# Boron dose from a viscous spin-on source: solution key

**Total: 30 marks**

## Problem

A polymer-bound boron source is spun on flat wafers. The readings below are made up for this exercise and rounded as data are. They are to yield the viscosity $\eta$ of the liquid, the solvent evaporation velocity $e$ and its dependence on spin speed, and the boron density $N_d$ of the dry film.

**Conventions.** The spin speed $n$ is in revolutions per second, and $\omega=2\pi n$. The velocity $e$ is the solvent volume evaporated per unit area and time. The available dose $Q$ is the number of boron atoms per unit wafer area in the dry film, before any diffusion into the wafer. Errors are relative standard errors, include rounding and are independent between readings. Speeds, times and density are taken as free of error. Error propagation is to first order.

**Liquid.** The density is $\rho=$ 1000 kg/m³. The initial nonvolatile volume fraction is $x_0=$ 0.12, with an error of 1 %.

**Run 1: wet film.** At the reference speed $n_r=$ 40 s⁻¹ the gas above the wafer is saturated with solvent, so that $e=0$. The wet thickness $h$ has an error of 0.5 %. Time is counted from a moment after the speed has become steady.

| $t$ (s) | $h$ (µm) |
|---|---|
| 1 | 23.6 |
| 2 | 17.1 |
| 3 | 13.9 |
| 4 | 12.1 |
| 5 | 10.8 |

**Run 2: dry films.** Five wafers are spun dry in unsaturated gas. The dry thickness $h_f$ has an error of 1 %, the dose $Q$ one of 2 %.

| $n$ (s⁻¹) | $h_f$ (µm) | $Q$ (cm⁻²) |
|---|---|---|
| 20 | 1.755 | 2.65 × 10¹⁷ |
| 30 | 1.410 | 2.10 × 10¹⁷ |
| 40 | 1.236 | 1.87 × 10¹⁷ |
| 60 | 0.998 | 1.49 × 10¹⁷ |
| 80 | 0.874 | 1.32 × 10¹⁷ |

**Tasks**

1. Derive $h_f$ and $Q$ from the crossover between flow and evaporation. (7)
2. Show which combination of $\eta$ and $e$ the dry thickness determines. (2)
3. Find $\eta$ and its error from run 1. (5)
4. Find the exponent $m$ in $e\propto\omega^m$ and its error. (4)
5. Find $e$ at the reference speed and its error. (4)
6. Find $N_d$ and its error. (2)
7. Predict the dose at $n_*=$ 50 s⁻¹ with its error, and the dose if $\eta$ is doubled. (6)

## Solution

### 1. Crossover model (7 marks)

**Premises.** The liquid is Newtonian, with constant $\eta$ and $\rho$ during the flow stage. The film is thin and uniform, sticks to the wafer and bears no shear at its free surface. Viscous stress balances the centrifugal force. Volumes of solvent and nonvolatile matter add. Boron is bound to the nonvolatile polymer and does not evaporate.

At radius $r$ and height $z$ the radial velocity $v$ obeys

$$\eta\,\frac{\partial^2 v}{\partial z^2}=-\rho\omega^2 r,\qquad v(0)=0,\qquad \left.\frac{\partial v}{\partial z}\right|_{z=h}=0 .$$

Two integrations give

$$v=\frac{\rho\omega^2 r}{\eta}\left(hz-\frac{z^2}{2}\right).$$

The volume flow per unit length of circumference is therefore

$$q=\int_0^h v\,dz=\frac{\rho\omega^2 r h^3}{3\eta}.$$

**[2 marks]** Conservation of volume for a uniform film without evaporation gives

$$\frac{dh}{dt}=-\frac1r\frac{\partial(rq)}{\partial r}=-\frac{2\rho\omega^2h^3}{3\eta}. \tag{1}$$

**[1 mark]** The drying process is now split into two stages. In the first, flow thins the film at fixed composition $x_0$, and evaporation is left out. In the second, solvent evaporates and flow is left out. The stages meet at the thickness $h_c$ where flow removes solvent as fast as evaporation does. A fraction $1-x_0$ of the outflowing volume is solvent, so

$$(1-x_0)\,\frac{2\rho\omega^2h_c^3}{3\eta}=e,\qquad h_c=\left[\frac{3\eta e}{2\rho\omega^2(1-x_0)}\right]^{1/3}. \tag{2}$$

**[2 marks]** The film is assumed to start thicker than $h_c$. In the second stage the nonvolatile volume per area, $x_0h_c$, is conserved. When all solvent has gone, this volume is the dry film:

$$h_f=x_0\left[\frac{3\eta e}{2\rho\omega^2(1-x_0)}\right]^{1/3},\qquad Q=N_dh_f. \tag{3}$$

**[2 marks]** Here $N_d$ counts boron atoms per volume of dry film, not per volume of liquid.

### 2. What the dry thickness determines (2 marks)

Solving (3) for the unknowns gives

$$\eta e=\frac{2}{3}\rho\omega^2(1-x_0)\left(\frac{h_f}{x_0}\right)^3. \tag{4}$$

With $\rho$, $\omega$ and $x_0$ known, $h_f$ fixes the product $\eta e$. Multiplying $\eta$ by a factor and dividing $e$ by the same factor leaves $h_f$ and $Q$ unchanged. Run 1 supplies the missing relation, because $\eta$ enters there without $e$.

### 3. Viscosity from the wet film (5 marks)

Dividing (1) by $-h^3/2$ turns it into a straight line for $y=1/h^2$:

$$\frac{dy}{dt}=b,\qquad b=\frac{4\rho\omega_r^2}{3\eta}. \tag{5}$$

**[1 mark]** The intercept $1/h^2(0)$ is left free, so the initial thickness need not be known. With $\bar t$ the mean time, the unweighted least-squares slope is

$$b=\frac{\sum_i(t_i-\bar t)\,y_i}{S_t},\qquad S_t=\sum_i(t_i-\bar t)^2 .$$

The data give $b=$ 1.70 × 10⁹ m⁻² s⁻¹. **[1 mark]** From (5),

$$\eta=\frac{4\rho\omega_r^2}{3b},$$

which gives $\eta=$ 0.0496 Pa s. **[1 mark]**

**Error.** Since $\delta y_i=-2y_i\,\delta h_i/h_i$, a relative thickness error $s_w$ gives $y_i$ the standard error $2s_wy_i$. The slope is linear in the $y_i$, hence

$$\sigma_b=\frac{2s_w}{S_t}\sqrt{\sum_i(t_i-\bar t)^2y_i^2},\qquad \frac{\sigma_\eta}{\eta}=\frac{\sigma_b}{b}.$$

The relative error is 1.1 %, so $\sigma_\eta=$ 5.6 × 10⁻⁴ Pa s. **[2 marks]**

### 4. Speed dependence of evaporation (4 marks)

Let $e=e_r(\omega/\omega_r)^m$, with $e_r$ the value at the reference speed. Equation (3) then gives

$$h_f=h_r\left(\frac{n}{n_r}\right)^{-p},\qquad p=\frac{2-m}{3}. \tag{6}$$

**[1 mark]** Put $u_i=\ln(n_i/n_r)$ and $\ell_i=\ln(h_{f,i}/1\,\mathrm{nm})$. The line $\ell=a-pu$ has the least-squares parameters

$$p=-\frac{\sum_i(u_i-\bar u)\,\ell_i}{S_u},\qquad a=\bar\ell+p\bar u,\qquad S_u=\sum_i(u_i-\bar u)^2 .$$

The results are $p=$ 0.503 and $h_r=e^{a}$ nm, which is 1.23 µm. In this last expression $e$ is the base of natural logarithms. The exponent is $m=2-3p=$ 0.492. **[1 mark]**

**Error.** Every $\ell_i$ has the same standard error $s_h$, so

$$\sigma_p=\frac{s_h}{\sqrt{S_u}},\qquad \sigma_m=3\sigma_p,\qquad \sigma_a=s_h\sqrt{\frac15+\frac{\bar u^2}{S_u}}.$$

This gives $\sigma_p=$ 0.0091 and $\sigma_m=$ 0.027. The cube root in (3) weakens the effect of $e$ on the film, and its inversion triples the error. **[1 mark]**

The value $m=\tfrac12$ lies within one standard error of the result. For $m=\tfrac12$, equation (6) gives $p=\tfrac12$, so $h_f$ and $Q$ scale as $\omega^{-1/2}$. The sum of squared residuals divided by $s_h^2$ is 2.0. Its expected value for five points and two fitted parameters is 3, so the scatter does not exceed the stated errors. **[1 mark]**

### 5. Evaporation velocity (4 marks)

Inserting $\eta$ from (5) into (4) at the reference speed gives

$$e_r=\frac b2\,(1-x_0)\left(\frac{h_r}{x_0}\right)^3. \tag{7}$$

The density has cancelled: the wet-film slope measures the flow directly. The result is $e_r=$ 807 nm/s, and the crossover thickness is $h_c=h_r/x_0=$ 10.3 µm. **[2 marks]**

**Error.** The logarithmic differential of (7) is

$$\frac{\delta e_r}{e_r}=\frac{\delta b}{b}+3\,\delta a-\left(3+\frac{x_0}{1-x_0}\right)\frac{\delta x_0}{x_0}.$$

The three errors come from different readings and are independent, so

$$\left(\frac{\sigma_e}{e_r}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+9\sigma_a^2+\left(3+\frac{x_0}{1-x_0}\right)^2s_x^2,$$

where $s_x$ is the relative error of $x_0$.

| Source | Contribution to $\sigma_e/e_r$ (%) |
|---|---|
| wet-film slope $b$ | 1.1 |
| dry thickness $h_r$ | 1.3 |
| nonvolatile fraction $x_0$ | 3.1 |
| combined | 3.6 |

Thus $\sigma_e=$ 29 nm/s. The fraction $x_0$ makes the largest contribution. **[2 marks]**

The errors of $\eta$ and $e_r$ are correlated. A positive $\delta b$ lowers $\eta$ and raises $e_r$ by the same fraction, so it cancels in the product $\eta e_r$, in agreement with (4).

### 6. Boron density (2 marks)

Each wafer gives an estimate $Q_i/h_{f,i}$ of $N_d$. All five have the same relative error, so their logarithms are averaged with equal weight:

$$\ln\left(N_d\,\mathrm{cm^3}\right)=\frac15\sum_{i=1}^5\ln\left(\frac{Q_i}{h_{f,i}}\,\mathrm{cm^3}\right),\qquad \frac{\sigma_N}{N_d}=\sqrt{\frac{s_Q^2+s_h^2}{5}}.$$

The result is $N_d=$ 1.50 × 10²¹ cm⁻³, with a relative error of 1.0 %.

### 7. Predicted dose (6 marks)

With $u_*=\ln(n_*/n_r)$,

$$Q_*=N_dh_r\,\exp(-pu_*).$$

At 50 s⁻¹ the dry thickness is 1.10 µm and the dose is $Q_*=$ 1.65 × 10¹⁷ cm⁻². **[2 marks]**

**Error.** The same thickness readings enter $N_d$ and the fitted line, so their errors must not be added as if independent. The fitted line at $u_*$ is a weighted sum of the readings, $\ell_*=\sum_ic_i\ell_i$, with

$$c_i=\frac15+\frac{(u_*-\bar u)(u_i-\bar u)}{S_u}.$$

In $\ln N_d$ each $\ell_i$ has the weight $-\tfrac15$. The sum therefore contains $\ell_i$ with the weight $c_i-\tfrac15$, and

$$\left(\frac{\sigma_{Q_*}}{Q_*}\right)^2=\frac{s_Q^2}{5}+s_h^2\sum_i\left(c_i-\frac15\right)^2=\frac{s_Q^2}{5}+s_h^2\,\frac{(u_*-\bar u)^2}{S_u}. \tag{8}$$

The relative error is 0.91 %, or 1.5 × 10¹⁵ cm⁻². Treating $N_d$ and $\ell_*$ as independent would give the larger value 1.1 %. **[2 marks]**

A thickness error common to all five wafers would cancel as well: it raises $h_r$ and lowers $N_d$ by the same factor. The error of $x_0$ is absent from (8) because $Q_*$ follows from the fitted thickness without $x_0$. If $Q_*$ is computed from (3) instead, the $e_r$ of (7) must be used with the same $x_0$, and the two errors then cancel.

**Doubled viscosity.** Let $x_0$, $\rho$, $N_d$ and $e(\omega)$ stay the same while $\eta$ is doubled. Equation (3) multiplies $h_f$ and $Q$ by $2^{1/3}$ at every speed. The dose at $n_*$ becomes 2.08 × 10¹⁷ cm⁻², with the same relative error as before. **[2 marks]**

The doses read in run 2 are compared with the fitted dose $N_dh_r(n/n_r)^{-p}$ and with the prediction for doubled viscosity, at fixed $x_0=$ 0.12, $\rho$, $N_d$ and $e(\omega)$. The readings lie close to the fitted curve, and the curve for doubled viscosity runs above all of them. Both curves fall with spin speed, so their vertical distance shrinks although their ratio stays at $2^{1/3}$.

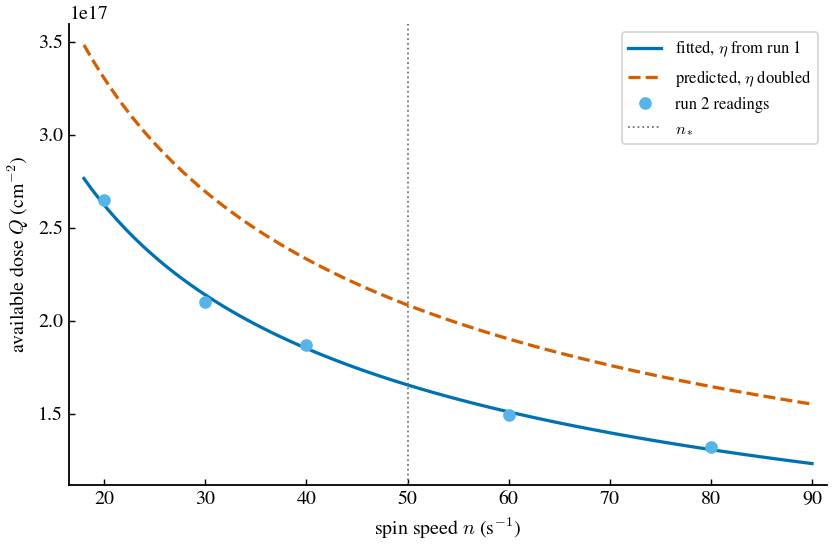

### Inferred parameters

| Quantity | Value | Relative error (%) |
|---|---|---|
| $\eta$ (Pa s) | 0.0496 | 1.1 |
| $e_r$ (nm/s) | 807 | 3.6 |
| $m$ | 0.492 | 5.6 |
| $N_d$ (cm⁻³) | 1.50 × 10²¹ | 1.0 |